# How does a showerhead's capture efficiency respond to flow, gap and pressure?

**Question.** Trimethylaluminium (TMAl) for AlN growth enters through a showerhead at $V=$ 1 m/s, across a gap $H=$ 5 mm at $p=$ 5000 Pa. Its diffusivity in the carrier gas at this pressure is assumed to be $D=$ 40 cm²/s. What happens to the capture efficiency $\eta$ and to the TMAl flux $J$ reaching the susceptor if

1. $V$ is raised to 2 m/s at fixed feed concentration,
2. $H$ is raised to 10 mm,
3. $p$ is lowered to 2500 Pa at fixed $V$,
4. $p$ is raised to 10000 Pa at fixed molar flows?

The conditions not named stay fixed, including temperature and feed mole fraction.

## Model

The premises are steady, isothermal creeping flow of constant density, dilute TMAl, no gas-phase reaction, a perfectly absorbing susceptor and plates without lateral edges. The gas is ideal, with $D\propto 1/p$.

Let $z$ be the height above the susceptor divided by $H$. The downward velocity is $Vf(z)$, and continuity gives the radial velocity $rVf'(z)/(2H)$. Creeping flow requires $f''''=0$. Uniform normal injection and no slip give $f(0)=f'(0)=f'(1)=0$ and $f(1)=1$, so

$$f=3z^2-2z^3,\qquad G(z)=\int_0^z f\,dt=z^3-\tfrac12 z^4 .$$

A concentration $c(z)$ independent of radius satisfies $c''=-\mathrm{Pe}\,f\,c'$ with $\mathrm{Pe}=VH/D$. Hence $c'=A\,e^{-\mathrm{Pe}\,G}$. With $c(0)=0$ and $I=\int_0^1 e^{-\mathrm{Pe}\,G}dz$, this gives $c(1)=AI$.

The feed concentration $c_f$ is defined by the total flux through the showerhead, convection plus diffusion:

$$Vc_f=Vc(1)+\frac DH c'(1)=A\left(VI+\frac DH e^{-\mathrm{Pe}/2}\right).$$

The susceptor receives $J=DA/H$, so at every radius

$$\boxed{\eta=\frac{J}{Vc_f}=\frac{1}{\mathrm{Pe}\,I+e^{-\mathrm{Pe}/2}}}$$

## Prediction by reasoning

**$\eta$ falls as Pe rises.** Call the denominator $g$. Since $\tfrac12 zf-G=\tfrac12z^3(1-z)\ge0$,

$$\frac{dg}{d\mathrm{Pe}}=\int_0^1(1-\mathrm{Pe}\,G)e^{-\mathrm{Pe}\,G}dz-\tfrac12e^{-\mathrm{Pe}/2}\ \ge\ \tfrac12 I>0 .$$

The bound uses $\int_0^1(1-\mathrm{Pe}\,zf)e^{-\mathrm{Pe}\,G}dz=e^{-\mathrm{Pe}/2}$, whose integrand is the derivative of $z\,e^{-\mathrm{Pe}\,G}$.

**$\mathrm{Pe}\,\eta$ rises with Pe.** It equals $1/(I+e^{-\mathrm{Pe}/2}/\mathrm{Pe})$, and both terms in the denominator fall.

Doubling Pe therefore multiplies $\eta$ by a factor between ½ and 1, and halving Pe multiplies it by a factor between 1 and 2. With $J=Vc_f\eta$:

1. Pe doubles. $\eta$ falls, but $J$ rises by a factor between 1 and 2.
2. Pe doubles again from the base case. $\eta$ falls exactly as in change 1, and now $J$ falls with it.
3. $D$ doubles and Pe halves. $\eta$ rises, but $c_f$ halves, so $J$ falls to between ½ and 1 of its base value.
4. $V$ and $D$ both halve while $c_f$ doubles. Pe, $\eta$ and $J$ stay the same.

## Check by calculation

These are results of the model with the assumed $D$. $J_0$ is the base flux.

| Case | Pe | $\eta$ | $J/J_0$ |
|---|---|---|---|
| Base | 1.25 | 0.629 | 1 |
| 1. Faster injection | 2.50 | 0.472 | 1.50 |
| 2. Wider gap | 2.50 | 0.472 | 0.750 |
| 3. Lower pressure, fixed $V$ | 0.625 | 0.767 | 0.610 |
| 4. Higher pressure, fixed molar flows | 1.25 | 0.629 | 1 |

Changes 1 and 2 give the same efficiency but move the flux in opposite directions: the faster injection brings in more TMAl, while the wider gap does not.

The plot below shows $\eta$ and $\mathrm{Pe}\,\eta$ against Pe, with vertical lines at the values in the table, 0.625, 1.25 and 2.50. As Pe rises, $\eta$ falls while $\mathrm{Pe}\,\eta$ rises. The flux follows the rising curve in changes 1 and 3, where $V$ or $p$ alone is varied, and the falling curve in change 2, where only $H$ is.

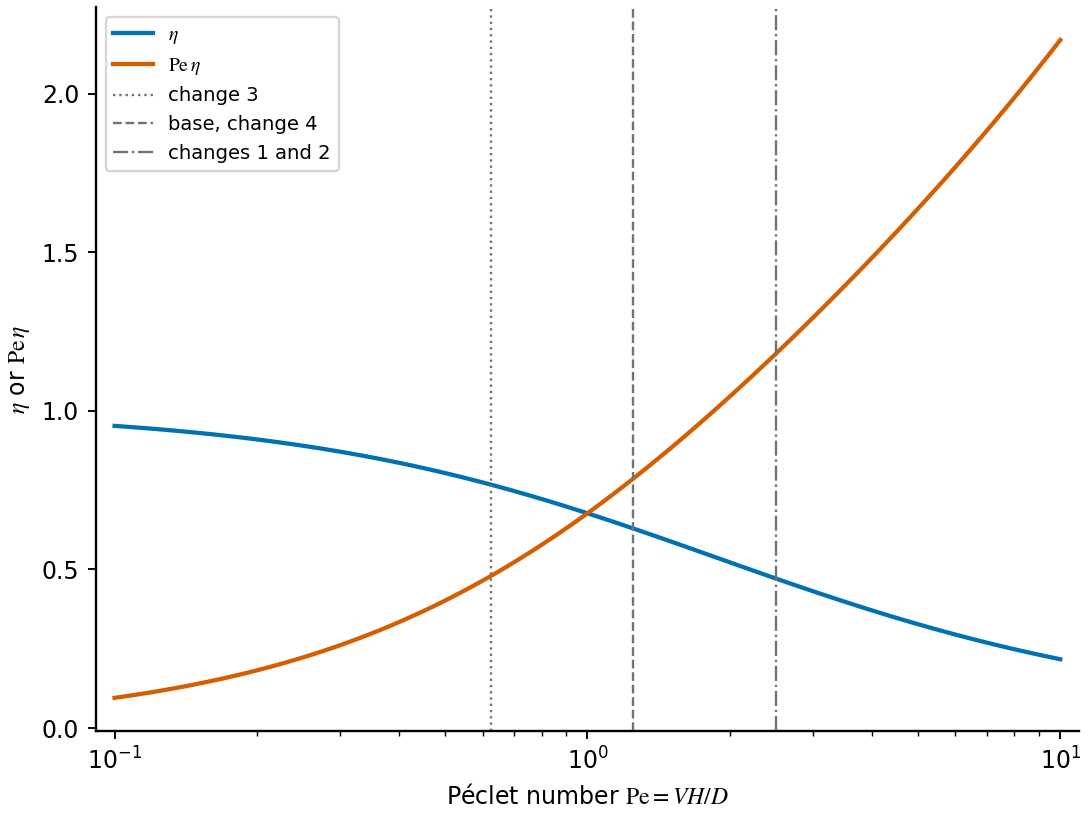

